Question: What can I infer from an Unruh thermometer and a photon count on the same worldline?

A pointlike two-level detector moves through the vacuum with constant proper acceleration a. It is a model of the hydrogen hyperfine pair |F = 0, m = 0⟩ and |F = 1, m = 0⟩, quantised along the acceleration. Its gap frequency in its own frame is an assumed ν = 1.42 GHz, taken as free of error. In a separate run a point charge q = Ze follows the same worldline, and an inertial observer counts its photons. Call R the number emitted per unit proper time and per unit area d²k⊥ of transverse wave vector.

These readings are made up for the exercise. The errors are independent standard deviations, and the wave numbers carry none.

Steady population ratio, upper level to lower: r = 0.379 ± 0.004
At k⊥ = k₁ = 100 m⁻¹: R₁ = 2.60 × 10⁴ m²/s ± 2 %
At k⊥ = k₂ = 500 m⁻¹: R₂ = 43.4 m²/s ± 2 %

How do I get the temperature, the acceleration and the charge, with errors? Do these data test Unruh's formula or merely use it? And how does a co-accelerated observer account for R, when for her the charge is at rest?

Answer

The population ratio fixes a temperature. The ratio of the two photon rates fixes the acceleration without reference to any temperature, and their size then fixes |Z|. Three readings for the two unknowns a and |Z| leave one test of Unruh's formula.

1. Premises

Until section 5 I set ħ = c = k_B = 1 and use Heaviside–Lorentz units, so e² = 4πα, with signature (+, −, −, −). The field starts in the Minkowski vacuum. The worldline is prescribed for all proper times τ:

t = sinh(aτ)/a, z = cosh(aτ)/a, x = y = 0.

The detector has just the two levels named. It couples to the magnetic field component B_z through a transition moment μ, weakly enough for the golden rule to apply, and it has reached its steady state. The charge is a classical current.

2. What the detector measures

The vacuum Wightman function of a massless scalar field is W = −1/(4π²σ), where σ = Δt² − Δx² − Δy² − Δz² and Δt has a small negative imaginary part. Two points of the worldline separated by proper time τ have σ = (4/a²) sinh²(aτ/2), so

W(τ) = −a²/[16π² sinh²(aτ/2)].

This function is analytic in the strip −2π/a < Im τ < 0 and obeys W(τ − 2πi/a) = W(−τ). That is the Kubo–Martin–Schwinger (KMS) condition for equilibrium at inverse temperature 2π/a. With units restored,

T = ħa/(2πck_B).   (1)

Your detector sees B_z, which is unchanged by boosts along z and is therefore also the field in its rest frame. In Feynman gauge the spatial components of the potential have ⟨AᵢAⱼ⟩ = δᵢⱼW. Taking the curl at both points gives

G(τ) = ⟨B_z(τ)B_z(0)⟩ = −(∂ₓ² + ∂ᵧ²)W = 1/(π²σ²) = a⁴/[16π² sinh⁴(aτ/2)].

The golden-rule rate for giving energy ω to the field is Γ(ω) = |μ|² ∫ dτ exp(iωτ) G(τ). Move the contour to Im τ = −π/a. There sinh⁴ becomes cosh⁴, and the exponential supplies a factor exp(πω/a). The remaining integral follows from

∫ dv cos(pv)/cosh⁴v = πp(p² + 4)/[6 sinh(πp/2)],

taken over the real line with p = 2ω/a. The result is

Γ(ω) = |μ|² ω(ω² + a²)/{3π[1 − exp(−2πω/a)]}.

With ω₀ = 2πν, the downward rate is Γ(ω₀) and the upward rate is Γ(−ω₀). In the steady state the two flows balance, so

r = Γ(−ω₀)/Γ(ω₀) = exp(−2πω₀/a) = exp(−ω₀/T).   (2)

Both μ and the factor ω₀² + a² have cancelled, so you need no value of the moment.

3. What the inertial observer counts

A classical current emits into polarisation ε the mean photon number

dN = |q ∫ dτ (ε·ẋ) exp(ik·x)|² d³k/(16π³k⁰),

where ẋ is the four-velocity. Label the photon by its rapidity η, with k⁰ = k⊥ cosh η and k_z = k⊥ sinh η. Then d³k/k⁰ = dη d²k⊥.

The polarisation perpendicular to both the z axis and the wave vector has ε·ẋ = 0. The other can be taken as ε = (sinh η, 0, 0, cosh η), which satisfies ε·k = 0 and ε² = −1. With v = aτ − η and u = k⊥/a, one has k·x = u sinh v and ε·ẋ = −sinh v.

Define the oscillating ends of the integral by giving v a small positive imaginary part. Shifting the contour to Im v = π/2 then gives

∫ dv sinh v exp(iu sinh v) = i ∫ dv cosh v exp(−u cosh v) = 2iK₁(u).

Here Kₙ(u) is the modified Bessel function, the integral of exp(−u cosh v) cosh(nv) over v from 0 to ∞. Hence

dN = q²K₁(u)² dη d²k⊥/(4π³a²).

The integrand depends on τ and η through aτ − η, so advancing along the worldline by dτ shifts the emission by dη = a dτ. This identification defines the rate:

R = q²K₁(k⊥/a)²/(4π³a).   (3)

To connect this with Larmor radiation, weight (3) with k⊥ and integrate over the transverse plane:

∫ d²k⊥ k⊥R = [q²a²/(2π²)] ∫ du u²K₁(u)² = 3q²a²/64,

with u running from 0 to ∞. In the instantaneous rest frame, Larmor's power per solid angle is q²a² sin²θ/(16π²), and a photon at angle θ to the acceleration has k⊥ equal to its energy times sin θ. Integrating Larmor's pattern times sin θ over all directions gives the same 3q²a²/64.

4. The same rate in the accelerated frame

Use Rindler coordinates t = ρ sinh(aτ), z = ρ cosh(aτ), in which the charge rests at ρ = 1/a. The scalar modes of Rindler frequency ω are

φ = C K_(iω/a)(k⊥ρ) exp(ik⊥·x⊥ − iωτ), with C² = sinh(πω/a)/(4π⁴a).

For ρ → 0 the Bessel function is a standing wave in ln(aρ)/a with amplitude √[πa/(ω sinh(πω/a))]. The factor C turns this into 1/[2π√(πω)], the amplitude of a standing wave normalised to δ(ω − ω′)δ²(k⊥ − k⊥′). Frequency and transverse wave vector are independent labels here, so a photon can have ω → 0 at finite k⊥.

The photon mode that couples has covariant components A_t = (∂φ/∂z)/k⊥ and A_z = (∂φ/∂t)/k⊥. For a plane wave φ this is the unit polarisation of section 3 up to a phase, so normalised scalar modes give normalised photon modes. By the wave equation, the electric field along z has magnitude k⊥|φ|.

By the Bisognano–Wichmann theorem, the vacuum restricted to the wedge z > |t| is thermal with respect to τ at the temperature (1). Each mode thus holds n = 1/[exp(2πω/a) − 1] photons. A static source exchanges quanta of zero frequency, for which C² vanishes and n diverges, so its rate has to be defined by a limit.

Replace q by √2 q cos ωτ, whose mean square is q², and let ω → 0 at the end. To conserve charge, feed it through a line current running from ρ = 1/a to infinity. After an integration by parts, charge and current together couple to the integral of the electric field along that line, with the redshift weight aρ. The matrix element per unit charge is

M = ak⊥C ∫ dρ ρ K_(iω/a)(k⊥ρ) = C J/u.

The integral starts at ρ = 1/a, and J is the integral of y K_(iω/a)(y) over y from u to ∞.

Each frequency component of the source has amplitude q/√2. The golden rule gives πq²M²(1 + n) for emission and πq²M²n for absorption, per unit τ and d²k⊥. Since 1 + 2n = coth(πω/a), their sum is

q² cosh(πω/a) (J/u)²/(4π³a).

At ω = 0 the identity (yK₁)′ = −yK₀ gives J = uK₁(u), and the sum becomes q²K₁(u)²/(4π³a). This is (3).

The spontaneous part πq²M² vanishes in proportion to ω. The co-accelerated observer therefore attributes half of R to absorption and half to stimulated emission of zero-energy Rindler photons. A bath at another temperature T′ would multiply her result by 2πT′/a, so agreement between the two observers requires (1).

5. Inverting the data

Return to SI units and put κ = a/c². Equations (2) and (3) become

T = hν/[k_B ln(1/r)],   (4)

R = αZ²c K₁(k⊥/κ)²/(π²κ).   (5)

The sign of the charge drops out of (5), so Z means |Z| from here on.

The detector reading gives T = 70.2 mK. If (1) holds, this corresponds to κ = 192.7 m⁻¹.

For the photon data put uᵢ = kᵢ/κ. The charge cancels in the ratio

R₁/R₂ = [K₁(u₁)/K₁(u₂)]².   (6)

To see whether (6) has a unique solution, define the sensitivity s = ∂ ln R/∂ ln κ at fixed Z and k⊥. With K₁′ = −K₀ − K₁/u,

s(u) = 1 + 2uK₀/K₁, and ds/du = 2u(K₀K₂/K₁² − 1).

The integral for Kₙ, the inequality cosh 2v ≥ cosh²v and the Cauchy–Schwarz inequality give K₀K₂ > K₁². So s increases with u, and s₂ = s(u₂) exceeds s₁ = s(u₁).

The logarithmic slope of R₁/R₂ with respect to κ is s₁ − s₂, which is negative. The ratio falls from infinity at small κ to (k₂/k₁)² at large κ, where K₁(u) → 1/u. There is one solution if the measured ratio exceeds (k₂/k₁)², and none otherwise.

Your ratio is 599, against a threshold of 25. Solving (6) gives u₁ = 0.524 and u₂ = 2.62, hence

κ = 190.9 m⁻¹, a = 1.72 × 10¹⁹ m/s².

Either rate inserted in (5) then gives Z = 3.03.

6. How the errors carry through

All errors are propagated to first order. Differentiating (4) gives

δT/T = δr/[r ln(1/r)].

The relative standard deviation of the temperature is therefore σ_D = 1.1 %, or 0.8 mK.

Write δᵢ = δRᵢ/Rᵢ, each with standard deviation f = 2 %. From (5),

δᵢ = 2 δZ/Z + sᵢ δκ/κ,

with s₁ = 1.60 and s₂ = 5.45. Solving the two equations gives

δκ/κ = (δ₂ − δ₁)/(s₂ − s₁),

δZ/Z = (s₂δ₁ − s₁δ₂)/[2(s₂ − s₁)].

A calibration error common to both rates, δ₁ = δ₂, leaves κ unchanged and shifts Z by half its relative size. For your independent errors, the relative standard deviations of κ and Z are

σ_R = √2 f/(s₂ − s₁) = 0.73 %,

σ_Z = f √(s₁² + s₂²)/[2(s₂ − s₁)] = 1.5 %.

Both have s₂ − s₁ in the denominator, so both diverge as the two wave numbers approach each other. The correlation coefficient of the two estimates is

−(s₁ + s₂)/√[2(s₁² + s₂²)] = -0.88.

It is negative because a larger acceleration raises both rates, which a smaller charge compensates.

7. The test and the joint estimate

The temperature from (4) uses the Boltzmann ratio, and the κ from (6) uses the inertial emission rate. Neither inference used (1), so the combination

Λ = ħcκ/(k_B T)

tests it: the prediction is Λ = 2π = 6.28. The two inputs are independent, so the relative error of Λ is √(σ_D² + σ_R²). Your data give

Λ = 6.22 ± 0.08,

which is within one standard deviation of 2π.

Set against the thermometer, the photon counts give nearly the same acceleration, as the plot of |Z| against κ shows. Each curve is the charge that (5) requires for one measured rate, at k₁ = 100 m⁻¹ or k₂ = 500 m⁻¹, and their crossing fixes κ = 190.9 m⁻¹ and |Z| = 3.03 without any temperature. The vertical lines mark the thermometer's κ = 192.7 ± 2.1 m⁻¹, which relies on (1), and the crossing falls just inside that interval.

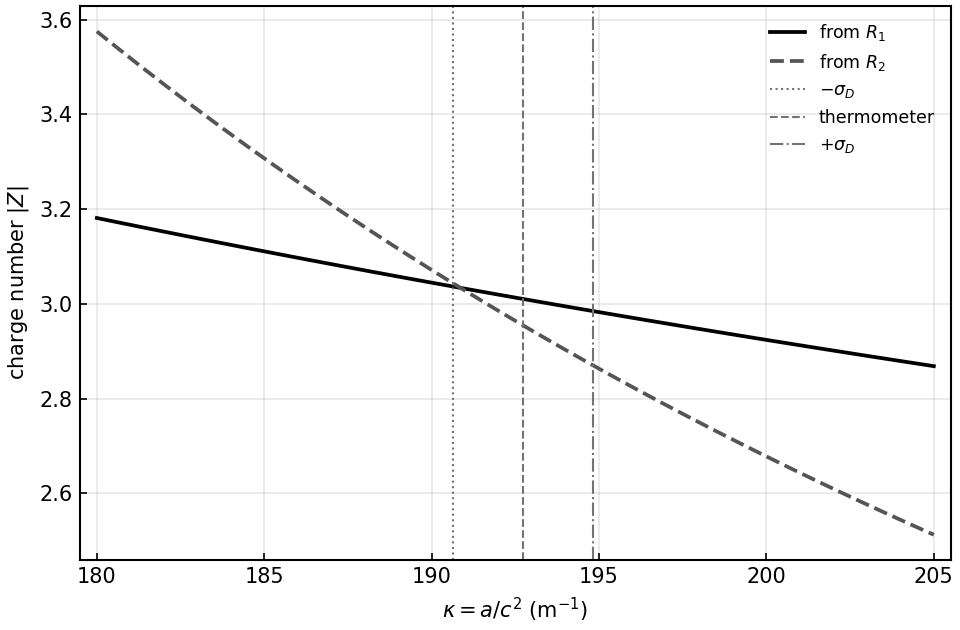

Now accept (1) and combine the two values of ln κ with weights 1/σ_D² and 1/σ_R². The weighted mean has the standard deviation

σ_J = (1/σ_D² + 1/σ_R²)^(−1/2) = 0.61 %.

At this κ, equation (5) gives one value of Z from each rate. Their relative errors are equal, so least squares in ln R selects their geometric mean, whose error is

δZ/Z = (δ₁ + δ₂)/4 − (s₁ + s₂)(δκ/κ)/4.

The sum δ₁ + δ₂ is uncorrelated with the difference δ₂ − δ₁ and with the detector reading, and hence with the joint κ. The relative variance of Z is therefore f²/8 + (s₁ + s₂)²σ_J²/16, a standard deviation of 1.3 %. This is smaller than σ_Z: the thermometer sharpens the charge by narrowing the range of κ.

The parameters of the model are

a = 1.72 × 10¹⁹ m/s² ± 0.61 %,
T = 69.8 ± 0.4 mK,
|Z| = 3.02 ± 0.04.

If the charge is a whole multiple of e, its magnitude is 3e: that value lies within one standard deviation, while 2e and 4e are each more than ten away.